# Monolayer formation time with Langmuir sticking

A clean surface in a vacuum chamber collects molecules from the residual gas. The time scale of this process follows from three ingredients: the rate at which molecules strike the surface, the probability that a striking molecule stays, and the number of places it can occupy.

## Premises and conventions

Let $N_m$ be the number of adsorption sites per unit area of a smooth wall, and let $N(t)$ be the number of adsorbed molecules per unit area. The coverage is

$$\theta(t)=\frac{N(t)}{N_m},\qquad 0\le\theta\le 1 .$$

A monolayer here means $\theta=1$, one molecule on each site. The derivation uses the following premises.

1. The gas is ideal, has one species of molecular mass $m$, and is held at constant pressure $p$ and temperature $T$. The molecules that approach the wall have the Maxwell velocity distribution of this gas.
2. A molecule adsorbs whole and occupies one site. A site holds at most one molecule.
3. Impacts are spread evenly over the sites, whether these are occupied or empty. A molecule that strikes an occupied site returns to the gas. A molecule that strikes an empty site stays with probability $s_0$, where $0<s_0\le1$ is constant.
4. Adsorbed molecules do not desorb. This premise is relaxed below to obtain a bound on its effect.
5. The wall is clean at the start, $\theta(0)=0$.

The temperature $T$ is that of the gas. The wall temperature can enter through $s_0$, which premise 3 holds constant during the exposure.

## The impingement rate

Let $u$ be the velocity component of a molecule toward the wall. In the gas, the number density is $n=p/(k_BT)$, and the Maxwell distribution of one velocity component is

$$f(u)=\sqrt{\frac{m}{2\pi k_BT}}\;\exp\!\left(-\frac{mu^2}{2k_BT}\right).$$

Consider an area $A$ of the wall and a short time $dt$. Molecules with normal velocity between $u$ and $u+du$, where $u>0$, reach this area if they start in an oblique cylinder of base $A$ and height $u\,dt$. The cylinder has volume $Au\,dt$ for any velocity component parallel to the wall, so the parallel components do not affect the count. The number of arrivals in this velocity interval is $n f(u)\,du\,Au\,dt$.

Division by $A\,dt$ and summation over the approaching molecules give the impingement rate per unit area,

$$\Phi=n\int_0^\infty u f(u)\,du
=n\sqrt{\frac{m}{2\pi k_BT}}\int_0^\infty u\,e^{-mu^2/(2k_BT)}\,du .$$

An antiderivative of the last integrand is $-(k_BT/m)\,e^{-mu^2/(2k_BT)}$. It vanishes at infinity and equals $-k_BT/m$ at $u=0$, so the integral is $k_BT/m$. Therefore

$$\Phi=n\sqrt{\frac{k_BT}{2\pi m}}
=\frac{p}{k_BT}\sqrt{\frac{k_BT}{2\pi m}}
=\frac{p}{\sqrt{2\pi m k_BT}} .$$

Here $n$ is the density of the gas that supplies the approaching molecules. It is not the total density immediately at the wall, where adsorption removes some of the molecules that would otherwise move outward.

## The sticking probability and the rate equation

By premise 3, a fraction $\theta$ of the impacts falls on occupied sites and contributes nothing. The remaining fraction $1-\theta$ falls on empty sites, where each impact succeeds with probability $s_0$. The sticking probability averaged over all impacts is thus

$$s(\theta)=\theta\cdot 0+(1-\theta)s_0=s_0(1-\theta).$$

This is the Langmuir sticking law for adsorption on single sites. Since no molecules leave the wall, the number adsorbed per unit area grows at the rate

$$\frac{dN}{dt}=s(\theta)\,\Phi .$$

Insertion of $N=N_m\theta$ and of the impingement rate gives

$$\frac{d\theta}{dt}
=\frac{s_0\,p}{N_m\sqrt{2\pi m k_BT}}\,(1-\theta).$$

The factor before $1-\theta$ is constant and has the dimension of an inverse time. Define

$$\boxed{\,t_m=\frac{N_m\sqrt{2\pi m k_BT}}{s_0\,p}\,}$$

so that the rate equation becomes

$$\frac{d\theta}{dt}=\frac{1-\theta}{t_m}.$$

## Solution for an initially clean wall

Consider the product $(1-\theta)e^{t/t_m}$. Its time derivative is

$$\frac{d}{dt}\left[(1-\theta)e^{t/t_m}\right]
=e^{t/t_m}\left[-\frac{d\theta}{dt}+\frac{1-\theta}{t_m}\right]=0,$$

where the rate equation makes the bracket vanish. The product keeps its initial value, which is 1 because $\theta(0)=0$. Hence

$$\boxed{\,\theta(t)=1-e^{-t/t_m}\,}$$

The time needed to reach a chosen coverage $\theta<1$ follows by taking the logarithm of $1-\theta=e^{-t/t_m}$:

$$t(\theta)=t_m\ln\frac{1}{1-\theta}.$$

## What the formation time measures

At $t=t_m$ the coverage is $1-1/e$, or 0.632. The name "monolayer formation time" therefore does not denote the time at which the last site fills. Within this model $\theta<1$ at each finite time, and $t(\theta)$ grows without bound as $\theta\to1$.

Two properties give $t_m$ its meaning. First, the initial slope is $d\theta/dt=1/t_m$. If the sticking probability stayed at $s_0$ until the layer was full, the coverage would be $t/t_m$, and the layer would be complete at $t_m$. Langmuir sticking slows the filling because a growing share of the impacts falls on occupied sites.

The coverage $\theta$ is plotted against $t/t_m$ for an initially clean wall without desorption, with Langmuir sticking and with a sticking probability that stays at $s_0$ until the layer is full. Both curves start with the same slope, but at $t=t_m$ the second reaches a full layer while the Langmuir curve has only reached 0.632 and continues to approach 1 gradually.

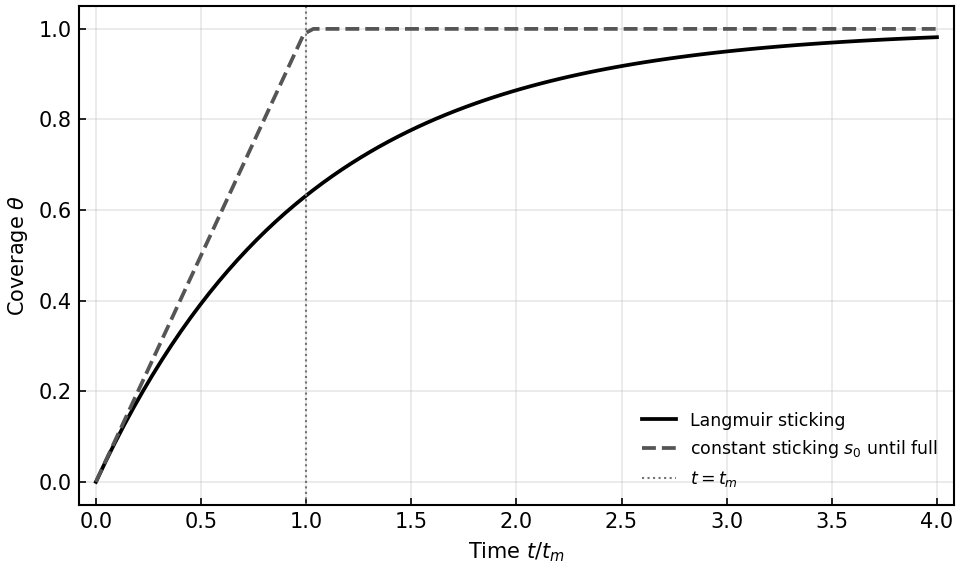

Second, $t_m$ is the mean time at which a site fills. The fraction of sites filled between $t$ and $t+dt$ is $(d\theta/dt)\,dt=e^{-t/t_m}\,dt/t_m$. The mean filling time is therefore

$$\int_0^\infty t\,\frac{e^{-t/t_m}}{t_m}\,dt
=\left[-t\,e^{-t/t_m}\right]_0^\infty+\int_0^\infty e^{-t/t_m}\,dt=t_m .$$

The formula for $t_m$ also gives its scaling. At fixed $T$, $m$, $N_m$ and $s_0$, halving the pressure doubles the time to each chosen coverage.

## A bound on the effect of desorption

Replace premise 4 by first-order desorption with a constant rate coefficient $k_d$. Let $\theta_d$ be the coverage with desorption, and define the dimensionless quantities

$$\tau=\frac{t}{t_m},\qquad \kappa=k_dt_m .$$

The balance of adsorption and desorption is

$$\frac{d\theta_d}{d\tau}=1-\theta_d-\kappa\theta_d=1-(1+\kappa)\theta_d ,$$

with the solution for a clean start

$$\theta_d(\tau)=\frac{1-e^{-(1+\kappa)\tau}}{1+\kappa}.$$

Substitution confirms the differential equation, and $\theta_d(0)=0$. The formula also shows that $0\le\theta_d<1$.

To compare this with the result without desorption, let $\delta=\theta-\theta_d$. Subtraction of the two rate equations gives

$$\frac{d\delta}{d\tau}=(1-\theta)-(1-\theta_d)+\kappa\theta_d
=-\delta+\kappa\theta_d,\qquad \delta(0)=0 .$$

Multiplication by $e^\tau$ turns the terms in $\delta$ into the derivative of $\delta e^\tau$. Integration from 0 to $\tau$ then yields

$$\delta(\tau)=\kappa\int_0^\tau e^{-(\tau-\tau')}\theta_d(\tau')\,d\tau' .$$

Since $0\le\theta_d<1$, the integral lies between 0 and $1-e^{-\tau}=\theta$. Consequently,

$$0\le\theta-\theta_d\le\kappa\,\theta .$$

The relative reduction of the coverage by desorption is at most $k_dt_m$ for $t>0$. Neglect of desorption is thus justified when $k_dt_m\ll1$.

## Illustration: carbon monoxide on a tungsten filament

A tungsten filament has been cleaned and has cooled to the gas temperature, 300 K. It is then exposed to carbon monoxide at a constant pressure of 10⁻⁸ Pa. The molecular mass is 28.01 amu.

The filament is represented by a model surface with an assumed site density of 10¹⁹ m$^{-2}$ and an assumed initial sticking probability of 0.5. The times below are results of this model.

The impingement rate is

$\Phi=p/\sqrt{2\pi mk_BT}=$ 2.87 × 10¹⁴ m$^{-2}$ s$^{-1}$.

The formation time is

$t_m=N_m/(s_0\Phi)=$ 6.96 × 10⁴ s.

The logarithmic formula gives the times to two chosen coverages:

| Coverage $\theta$ | $t/t_m$ | Time in s |
|---|---|---|
| 0.1 | 0.105 | 7330 |
| 0.9 | 2.30 | 1.60 × 10⁵ |

To test the neglect of desorption, take $k_d=\nu e^{-E_d/(k_BT)}$ with an assumed prefactor $\nu$ of 10¹³ s$^{-1}$ and an assumed desorption energy $E_d$ of 1.5 eV. This gives $k_dt_m=$ 4.4 × 10⁻⁸. By the bound derived above, desorption lowers the model's coverage by at most this fraction of its value.